Dear colleague,

The open-circuit voltage between two identical metal electrodes, standing in solutions of one salt of that metal at different molalities, gives you the transference number of the anion once the mean activity coefficient is known. I derive the relation here with its sign, and then evaluate a reading for copper in copper sulfate.

## Premises

One formula unit of the salt contains $\nu_+$ metal ions of charge number $z_+>0$ and $\nu_-$ anions of charge number $z_-<0$. I write $\nu=\nu_++\nu_-$. The formula unit is neutral, so

$$z_+\nu_+=-z_-\nu_- . \tag{1}$$

The symbols $R$, $T$ and $F$ denote the gas constant, the temperature and the Faraday constant. The result holds under four premises.

1. Temperature and pressure are uniform, and neither a magnetic field nor gravity acts. The solution is isotropic and fills one connected region whose boundary is insulating except at the electrodes. The solvent may flow.
2. The solution consists of the solvent and this one salt. It is in local equilibrium and electrically neutral, so the molar ion concentrations are $c_\pm=\nu_\pm c$, where $c$ is that of the salt. The molality $m$ fixes the local state.
3. The fluxes are linear in the gradients of the electrochemical potentials. The coefficients depend on the local state, form a positive definite matrix and obey Onsager's reciprocal relation.
4. The electrodes are equipotential pieces of the same metal M in the same state. Their sole reaction, $\mathrm{M}\rightleftharpoons\mathrm{M}^{z_+}+z_+\mathrm{e}^-$, is at equilibrium. Electrode 1 touches solution of uniform molality $m_1$, electrode 2 solution of uniform molality $m_2$, and neither carries a net current.

The voltage $U$ is the potential of electrode 2 minus that of electrode 1, read through leads of one material.

## Step 1. What the voltmeter reads

Let $\mu_+$, $\mu_-$ and $\mu_{\mathrm e}$ be the molar electrochemical potentials of the cations, the anions and the electrons in the metal, and let $\mu_{\mathrm M}$ be the chemical potential of the metal. Equilibrium of the electrode reaction requires $\mu_{\mathrm M}=\mu_++z_+\mu_{\mathrm e}$. A voltmeter reads the difference of $-\mu_{\mathrm e}/F$ between its terminals. I therefore define, at each point of the solution,

$$\Phi=\frac{\mu_+-\mu_{\mathrm M}}{z_+F}. \tag{2}$$

This is the potential that an electrode of M would take in equilibrium with the solution at that point. Since $\mu_{\mathrm M}$ is the same constant for both electrodes, $U=\Phi_2-\Phi_1$.

The second variable is the chemical potential of the salt, in which the electrical contributions of the ions cancel by (1):

$$\mu=\nu_+\mu_++\nu_-\mu_-=\mu^\circ+\nu RT\ln\frac{m\gamma}{m^\circ}. \tag{3}$$

The second equality defines the mean molal activity coefficient $\gamma$, with $\gamma\to1$ as $m\to0$. Here $m^\circ$ is 1 mol/kg, and the constant $RT\ln(\nu_+^{\nu_+}\nu_-^{\nu_-})$ is included in $\mu^\circ$.

The gradient of (2) gives $\nabla\mu_+$. Inserting it in the gradient of (3) and using (1) gives $\nabla\mu_-$:

$$\nabla\mu_+=z_+F\,\nabla\Phi,\qquad \nabla\mu_-=z_-F\,\nabla\Phi+\frac{\nabla\mu}{\nu_-}. \tag{4}$$

## Step 2. Fluxes relative to the solvent

Let $\mathbf N_\pm$ be the molar ion fluxes in the laboratory frame. The solvent has concentration $c_0$, velocity $\mathbf v_0$ and chemical potential $\mu_0$. The entropy production $\sigma$ per unit volume due to the transport of matter is given by

$$T\sigma=-c_0\mathbf v_0\cdot\nabla\mu_0-\mathbf N_+\cdot\nabla\mu_+-\mathbf N_-\cdot\nabla\mu_- .$$

A neutral ion pair in local equilibrium with its ions has the sum of their potentials, so its term in this expression merges with the two ionic terms. Accordingly $c_\pm$, $\mathbf N_\pm$ and $m$ count free and paired ions together.

At uniform temperature and pressure, the Gibbs–Duhem relation for a neutral solution reads $c_0\nabla\mu_0+c_+\nabla\mu_++c_-\nabla\mu_-=0$. Using it to eliminate $\nabla\mu_0$ leaves

$$T\sigma=-\mathbf J_+\cdot\nabla\mu_+-\mathbf J_-\cdot\nabla\mu_-,\qquad \mathbf J_\pm=\mathbf N_\pm-c_\pm\mathbf v_0 .$$

The fluxes conjugate to the two independent forces are thus the fluxes relative to the solvent. Premise 3 applies to these pairs:

$$\mathbf J_j=-\sum_{k=+,-}L_{jk}\nabla\mu_k,\qquad L_{+-}=L_{-+}. \tag{5}$$

Because $z_+c_++z_-c_-=0$, the motion of the solvent carries no charge, and the current density is

$$\mathbf i=F(z_+\mathbf N_++z_-\mathbf N_-)=F(z_+\mathbf J_++z_-\mathbf J_-).$$

Substituting (4) in (5) gives

$$\begin{aligned}\mathbf J_+&=-(z_+L_{++}+z_-L_{+-})F\,\nabla\Phi-\frac{L_{+-}}{\nu_-}\nabla\mu,\\ \mathbf J_-&=-(z_+L_{-+}+z_-L_{--})F\,\nabla\Phi-\frac{L_{--}}{\nu_-}\nabla\mu .\end{aligned} \tag{6}$$

With the abbreviation $S=\sum_{j,k}z_jz_kL_{jk}$, the current density becomes

$$\mathbf i=-F^2S\,\nabla\Phi-\frac{F}{\nu_-}(z_+L_{+-}+z_-L_{--})\,\nabla\mu . \tag{7}$$

## Step 3. The transference number enters

In a solution of uniform composition $\nabla\mu=0$, and (7) is Ohm's law with conductivity $\kappa=F^2S$. This is positive because the matrix $L$ is positive definite. The transference numbers relative to the solvent are defined as the shares of the current in this situation, $t_\pm\mathbf i=z_\pm F\mathbf J_\pm$, so that $t_++t_-=1$. From (6),

$$t_-=\frac{z_-(z_+L_{-+}+z_-L_{--})}{S}. \tag{8}$$

The bracket in (8) contains $L_{-+}$, while the bracket in (7) contains $L_{+-}$. Onsager's relation makes the two brackets equal, so the one in (7) is $St_-/z_-$. This is the step that connects a share of the current in a uniform solution with a voltage in a nonuniform one. Replacing $z_-\nu_-$ by $-z_+\nu_+$ according to (1), I obtain

$$\mathbf i=-\kappa\left(\nabla\Phi-\frac{t_-}{z_+\nu_+F}\nabla\mu\right). \tag{9}$$

## Step 4. No current circulates at open circuit

Premise 4 sets the net electrode currents to zero, but closed current loops inside the liquid have still to be excluded. Both $t_-$ and $\mu$ are functions of $m$, so the bracket in (9) is the gradient of

$$\psi=\Phi-\frac{1}{z_+\nu_+F}\int_{m_1}^{m}t_-(m')\,\frac{d\mu}{dm'}\,dm' ,$$

and $\mathbf i=-\kappa\nabla\psi$. Charge conservation in a neutral solution gives $\nabla\cdot\mathbf i=0$. By the divergence theorem, with $\mathbf n$ the outward normal of the solution's boundary,

$$\int\frac{|\mathbf i|^2}{\kappa}\,dV=-\int\nabla\cdot(\psi\,\mathbf i)\,dV=-\oint\psi\;\mathbf i\cdot\mathbf n\,dA .$$

On the insulating boundary $\mathbf i\cdot\mathbf n=0$. On each electrode $\Phi$ and $m$ are uniform, so $\psi$ comes out of the integral and multiplies the net current of that electrode, which is zero. The right side therefore vanishes. Since $\kappa>0$, it follows that $\mathbf i=0$ throughout the solution and that $\psi$ is constant.

## Step 5. The result

Equate the values of $\psi$ at the two electrodes. With $x=\ln(m\gamma/m^\circ)$, equation (3) gives $d\mu=\nu RT\,dx$, and hence

$$U=\frac{\nu RT}{z_+\nu_+F}\int_{x_1}^{x_2}t_-\,dx . \tag{10}$$

If you hold $m_1$ fixed and vary $m_2=m$, the slope is

$$\boxed{\;\frac{dU}{d\ln(m\gamma/m^\circ)}=\frac{\nu RT}{z_+\nu_+F}\,t_-(m)\;} \tag{11}$$

where $t_-$ is taken relative to the solvent, at the molality of the varied solution. Where $t_->0$ and $m\gamma$ increases with $m$, the electrode in the more concentrated solution is the positive one.

The right side of (10) is fixed by the two end molalities. Neither the shape of the junction, nor the concentration profile in it, nor the flow velocity appears. Diffusion and convection may therefore reshape the junction without changing $U$, as long as the premises hold and the molalities at the electrodes stay the same.

A single reading gives the average of $t_-$ over $x$:

$$\bar t_-=\frac{1}{x_2-x_1}\int_{x_1}^{x_2}t_-\,dx=\frac{z_+\nu_+FU}{\nu RT\,(x_2-x_1)},\qquad x_2-x_1=\ln\frac{m_2\gamma_2}{m_1\gamma_1}. \tag{12}$$

If $t_-$ is linear in $x$ over the interval, $\bar t_-$ is its value at the midpoint $(x_1+x_2)/2$. To first order, errors in the voltage and in the ratio of activity coefficients change the result by

$$\frac{\delta\bar t_-}{\bar t_-}=\frac{\delta U}{U}-\frac{\delta\ln(\gamma_2/\gamma_1)}{x_2-x_1}. \tag{13}$$

## A check in the ideal dilute solution

Take $\gamma=1$, $c$ proportional to $m$, and $d\mu_j=RT\,d\ln c+z_jF\,d\phi$, where $\phi$ is the electrostatic potential. Let the ions move independently with diffusion coefficients $D_\pm$, so that $L_{jj}=D_jc_j/RT$ and $L_{+-}=0$. Setting the current from (5) to zero gives the diffusion potential

$$d\phi=-\frac{RT}{F}\,\frac{D_+-D_-}{z_+D_+-z_-D_-}\,d\ln c .$$

By (2), $d\Phi$ is this plus the Nernst term $(RT/z_+F)\,d\ln c$:

$$d\Phi=\frac{RT}{z_+F}\,\frac{(z_+-z_-)D_-}{z_+D_+-z_-D_-}\,d\ln c .$$

For these coefficients (8) gives $t_-=-z_-D_-/(z_+D_+-z_-D_-)$, and (1) gives $\nu/\nu_+=-(z_+-z_-)/z_-$. Their product is the second fraction above, so (11) is recovered with its sign and its factor.

## Copper in copper sulfate

For Cu | CuSO₄ ($m_1$) | CuSO₄ ($m_2$) | Cu we have $z_+=2$, $z_-=-2$ and $\nu_+=\nu_-=1$. Then $\nu/(z_+\nu_+)=1$, and the slope in (11) is $t_-RT/F$. At $T$ = 298.15 K, $RT/F$ = 25.69 mV.

Take $m_1$ = 0.01 mol/kg, $m_2$ = 0.1 mol/kg and a made-up reading $U$ = 20 mV. I describe the solution by a model activity law of the extended Debye–Hückel form,

$$\ln\gamma=-\frac{4As}{1+Bs},\qquad s=\sqrt{\frac{4m}{m^\circ}},$$

where the 4 in the numerator is $|z_+z_-|$ and $4m$ is the ionic strength. The parameters $A$ = 1.2 and $B$ = 1 are assumed, so the numbers below belong to this model and this reading and are not data for real copper sulfate solutions.

Since $ds/d\ln m=s/2$ and $(1+Bs)^2\ge4Bs$,

$$\frac{dx}{d\ln m}=1-\frac{2As}{(1+Bs)^2}\ \ge\ 1-\frac{A}{2B}.$$

The lower bound is 0.40, which is positive, so $x$ increases with $m$ and each $x$ belongs to one molality.

The model gives $\gamma_1$ = 0.449 and $\gamma_2$ = 0.156. The molality ratio contributes 2.303 to $x_2-x_1$ and the ratio of activity coefficients contributes -1.060, for a total of 1.243. Equation (12) then yields

$\bar t_-$ = 0.626 for sulfate, and $\bar t_+=1-\bar t_-$ = 0.374 for copper.

If $t_-$ is linear in $x$, these are the values at the molality where $x=(x_1+x_2)/2$, which is 0.028 mol/kg.

By (13), a reading too high by 0.2 mV raises $\bar t_-$ by 0.0063, and a value of $\ln(\gamma_2/\gamma_1)$ too high by 0.05 lowers it by 0.025. Had you set $\gamma_1=\gamma_2$, the same reading would have given $\bar t_-$ = 0.338. That is below one half, and you would have assigned the larger share of the current to the copper ions, whereas in the model, averaged over this interval, the sulfate ions carry it.

Compared with the model activity law, setting $\gamma_1=\gamma_2$ makes the voltage (10) rise more steeply with $m_2$, as the figure shows for $m_1$ = 0.01 mol/kg, $T$ = 298.15 K and $t_-$ held constant at 0.626. At $m_2$ = 0.1 mol/kg it gives 37 mV, where the model gives 20 mV. The third curve keeps $\gamma_1=\gamma_2$ but lowers $t_-$ to 0.338 and passes through the same reading as the model, so that reading alone cannot tell you $t_-$ without the activity coefficients.

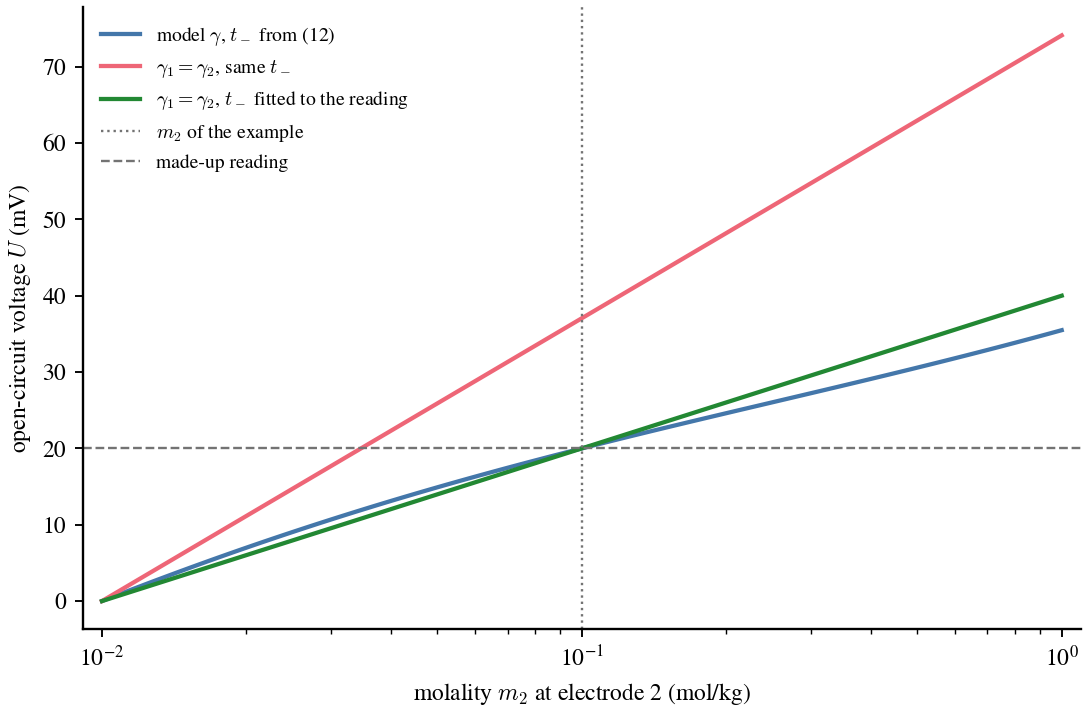

